Worst-case electrothermal stability of a saturated square-law transistor

PREMISES

The saturated drain current is

I = (K/2)u², with overdrive u = Vg − Vt(T) and 0 < u ≤ Vds.   (1)

T is the absolute temperature of the channel, taken as uniform. The coefficient K is proportional to T^(−m) with m > 0, and the threshold obeys dVt/dT = −b with b > 0. K and b denote the values at T. Ideal voltage sources hold Vg and Vds, with Vds > bT/m. No gate current flows, so the heating power is Vds·I.

An n-channel SiC JFET near pinch-off is reduced to (1) as follows. For a long, uniformly doped channel with an abrupt one-sided gate junction and a field-independent mobility, Shockley's gradual-channel saturation current is

I = G₀Vp[1/3 − y + (2/3)y^(3/2)], with y = (Vbi − Vg)/Vp.

G₀ is the conductance of the undepleted channel, Vbi the built-in voltage and Vp the junction potential that depletes the whole channel. With Vt = Vbi − Vp one has y = 1 − u/Vp, and expansion in u/Vp gives

I = [G₀u²/(4Vp)]·[1 + u/(6Vp) + …].

The leading term is (1) with K = G₀/(2Vp). If the ionised donor density and the permittivity are independent of T, then K follows the mobility and b = −dVbi/dT.

Heat flow to a sink at temperature Ta is linear. The thermal impedance Zth(t) is the temperature rise at time t after a unit step of power, and Rth is its limit for t → ∞. A steady state satisfies

θ ≡ T − Ta = Rth Vds I.   (2)

It is called stable if every small temperature disturbance decays exponentially. "Every gate bias" means all overdrives at the same T, with Ta taking the value that (2) requires. The restriction Ta > 0 is imposed in the last section.

RESULT TO BE DERIVED

The slope g = ∂I/∂T at fixed Vg has the largest value

gmax = K b²T/(2m), reached at u* = bT/m.   (3)

Stability at every gate bias is equivalent to

S ≡ Vds Rth K b²T/(2m) < 1.   (4)

The thermal impedance in this steady-state criterion is Zth(∞) = Rth.

DERIVATION 1: LINEAR RESPONSE AND CHARACTERISTIC ROOTS

Step 1. Differentiate the current. At fixed Vg, du/dT = b and dK/dT = −mK/T. Therefore

g = K b u − (m/2)Ku²/T.   (5)

The first term comes from the falling threshold and the second from the falling K. The slope is positive for 0 < u < 2bT/m and negative at larger overdrive.

Step 2. Complete the square:

g = K b²T/(2m) − (m/2)(K/T)(u − bT/m)².   (6)

The subtracted term is non-negative and vanishes at u = bT/m. This overdrive lies in saturation because Vds > bT/m, which proves (3).

Step 3. Linearise the thermal dynamics. Take a finite Foster network,

Zth(t) = Σ Rᵢ[1 − exp(−t/τᵢ)], with Rᵢ > 0, τᵢ > 0 and Σ Rᵢ = Rth.

The rise is θ = Σ θᵢ, where τᵢ dθᵢ/dt = Rᵢ Vds I − θᵢ. A small disturbance δT = Σ δθᵢ changes the current by g δT, so

τᵢ d(δθᵢ)/dt = Rᵢ Vds g δT − δθᵢ.

Seek modes proportional to exp(st). Any mode with s = −1/τᵢ decays. For the others,

δθᵢ = Rᵢ Vds g δT/(1 + sτᵢ),

and δT cannot vanish unless all δθᵢ do. Summing over i and dividing by δT gives the characteristic equation

1 = Vds g Z(s), with Z(s) = Σ Rᵢ/(1 + sτᵢ).   (7)

Step 4. Locate the roots. For Re s ≥ 0, each factor 1/(1 + sτᵢ) has a positive real part and a modulus of at most 1. Hence Re Z > 0 and |Z| ≤ Rth in that half-plane. Define the loop gain L = Vds Rth g and distinguish four cases.

(a) L ≤ 0. The right side of (7) has a non-positive real part, so there is no root with Re s ≥ 0.

(b) 0 < L < 1. The right side has a modulus of at most L, so again there is no such root.

(c) L = 1. Then s = 0 is a root, and that mode does not decay.

(d) L > 1. Along the positive real axis the right side falls continuously from L to 0. It passes through 1 at some s > 0, and that mode grows.

An operating point is thus stable for L < 1 and not stable for L ≥ 1.

Step 5. Take the worst case. By (6), the largest L over all gate biases is Vds Rth gmax = S. All biases are stable if S < 1, and the bias u* is not stable if S ≥ 1. This proves (4).

Step 6. Extend to a pulse of length tp. Let d(t) be the temperature disturbance that would occur without feedback, and let Zth′ = dZth/dt. The linearised response is

δT(t) = d(t) + ∫₀ᵗ Zth′(t − t′) Vds g(t′) δT(t′) dt′.

Suppose g ≥ 0 throughout the pulse, and let ḡ be the greatest value of gmax over the temperatures traversed. Since Zth′ > 0, the integral is at most Vds Zth(tp) ḡ max|δT| in magnitude. Therefore

max|δT| ≤ max|d|/[1 − Vds Zth(tp) ḡ],

provided the denominator is positive. With Zth(tp) in place of Rth and ḡ in place of gmax, (4) is a sufficient condition for this bound on the amplification.

DERIVATION 2: THE STEADY-STATE CURVE AND THE INEQUALITY OF THE MEANS

Step 1. Find the gate voltage that sustains a given temperature. Put γ = 1/(Rth Vds), so that (2) reads I = γθ. By (1), this current needs the overdrive w = √(2γθ/K). At fixed Ta the required gate voltage is

H(T) = Vt(T) + w(T), with w = √[2γ(T − Ta)/K(T)].   (8)

The steady states at a gate voltage Vg are the solutions of H(T) = Vg.

Step 2. Find the direction of drift. Let the device have a single heat capacity C, joined to the sink by Rth. Its energy balance is

C dT/dt = Vds(I − γθ) = (Vds K/2)(u² − w²).

Since u − w = Vg − H(T),

C dT/dt = (Vds K/2)(u + w)[Vg − H(T)].   (9)

The factor before the square bracket is positive. The device therefore heats where H < Vg and cools where H > Vg. Close to a steady state, u ≈ w and Vg − H ≈ −H′ δT, with H′ = dH/dT at fixed Ta. The disturbance then decays at the rate Vds K w H′/C, so stability is equivalent to H′ > 0.

Step 3. Evaluate the slope of the curve. Because w is proportional to θ^(1/2) T^(m/2), its logarithmic derivative is (1/θ + m/T)/2. Thus

H′ = −b + √[(γ/2)/K]·(1/√θ + m√θ/T).   (10)

Step 4. Bound the slope. At given T and γ, each overdrive w corresponds to one rise θ = Kw²/(2γ), so scanning the gate bias means scanning θ. The two terms in the round bracket of (10) have the product m/T, which is independent of θ. The inequality of the arithmetic and geometric means gives

1/√θ + m√θ/T ≥ 2√(m/T),

with equality at θ = T/m. Consequently

min H′ = −b + √[2mγ/(KT)] = b(1/√S − 1).   (11)

For S < 1 this minimum is positive, and every bias is stable. For S ≥ 1 the state with θ = T/m is not stable. Its overdrive is w = bT/(m√S), which is less than Vds, so it lies in saturation. This proves (4).

Step 5. Recover the largest current slope. By construction, the current at gate voltage H(T) and temperature T equals γ(T − Ta). Differentiate this identity with respect to T and use ∂I/∂Vg = Kw:

g + K w H′ = γ.

The identity holds for any positive γ, while g at given T and overdrive does not depend on γ. At the temperature considered, choose the constant γ equal to K b²T/(2m). Then (11) gives min H′ = 0, so

g = γ − K w H′ ≤ K b²T/(2m)

at every overdrive. Equality holds at θ = T/m, where w² = 2γT/(mK) = (bT/m)². This proves (3) without using (5) or (6).

NUMERICAL CHECK ON A MODEL JFET

Take T = 600 K. The assumed model parameters are K = 4 A/V² at that temperature, m = 2, b = 2 mV/K and Vp = 10 V. The assumed thermal network has R₁ = 0.3 K/W, τ₁ = 1 ms, R₂ = 0.7 K/W and τ₂ = 20 ms, so Rth = 1 K/W. The following values belong to this model.

Equation (3) gives u* = 0.600 V and gmax = 2.40 mA/K. At u* the square-law current is 0.720 A, and the relative size u/(6Vp) of the next term in the JFET expansion is 1.0 %. The limit S = 1 is reached at Vds = 417 V.

At Vds = 400 V, S = 0.960. The largest root of (7) at u* is s = −2.76 s⁻¹, and (11) gives min H′ = 0.0412 mV/K. Both routes find stability.

At Vds = 450 V, S = 1.08. The largest root is s = 5.76 s⁻¹, and min H′ = −0.0755 mV/K. Both routes find an unstable bias.

The loop gain peaks at the same overdrive, u* = 0.600 V, for every drain voltage, and the height of the peak is S. The figure shows L = Vds Rth g from (5) against u for the model JFET at T = 600 K and Rth = 1.0 K/W, with Ta taking the value that (2) requires. The parabola stays below the limit L = 1 at 400 V, touches it at 417 V, and exceeds it at 450 V, where the overdrives between 0.44 V and 0.76 V are unstable.

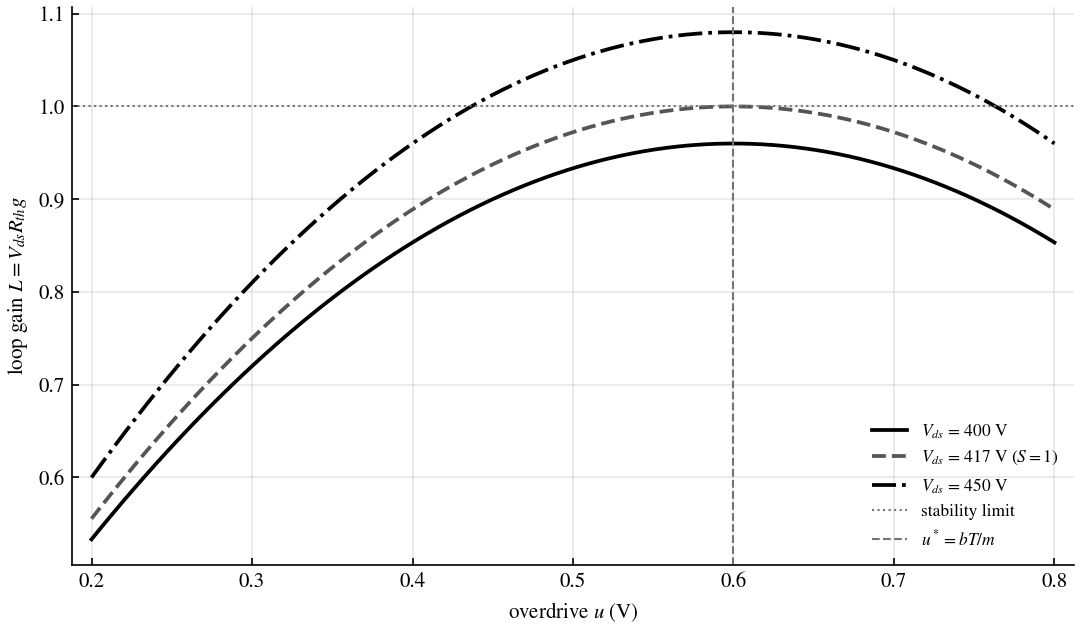

WHAT EACH ROUTE ASSUMES

Both routes assume the square law (1), one channel temperature, fixed terminal voltages, a current that follows T without delay, and temperature-independent thermal elements. They use the first derivatives of K and Vt at T, so b need not be constant. The maximum at positive overdrive needs b > 0: for b ≤ 0, (5) is negative at every u > 0 and all biases are stable.

Route 1 assumes small disturbances and a thermal impedance made of positive Foster terms. It allows any number of time constants and shows that the stability boundary depends on the network through Rth alone. Its pulse bound needs the further premise g ≥ 0 during the pulse.

Route 2 assumes a single heat capacity and a current that increases with overdrive, so that (1) can be inverted for Vg. Equation (9) is not linearised. It gives the direction of drift after a finite disturbance as long as θ > 0 and (1) holds at the temperatures crossed.

Both routes compare biases at a common T. If Ta is fixed instead, T changes with the bias, and S < 1 at each steady temperature reached is sufficient for stability.

Finally, a positive sink temperature requires θ < T. Condition (4) remains sufficient for every m > 0. For m > 1 it also remains necessary, because the worst state of (11) has Ta = T(1 − 1/m) > 0. For m ≤ 1 that state is excluded. The bracket in (10) then decreases throughout 0 < θ < T, and H′ approaches the lower bound b[(1 + m)/(2√(mS)) − 1] as θ → T. In this case all states with Ta > 0 are stable when S ≤ (1 + m)²/(4m), and some are unstable when S is larger.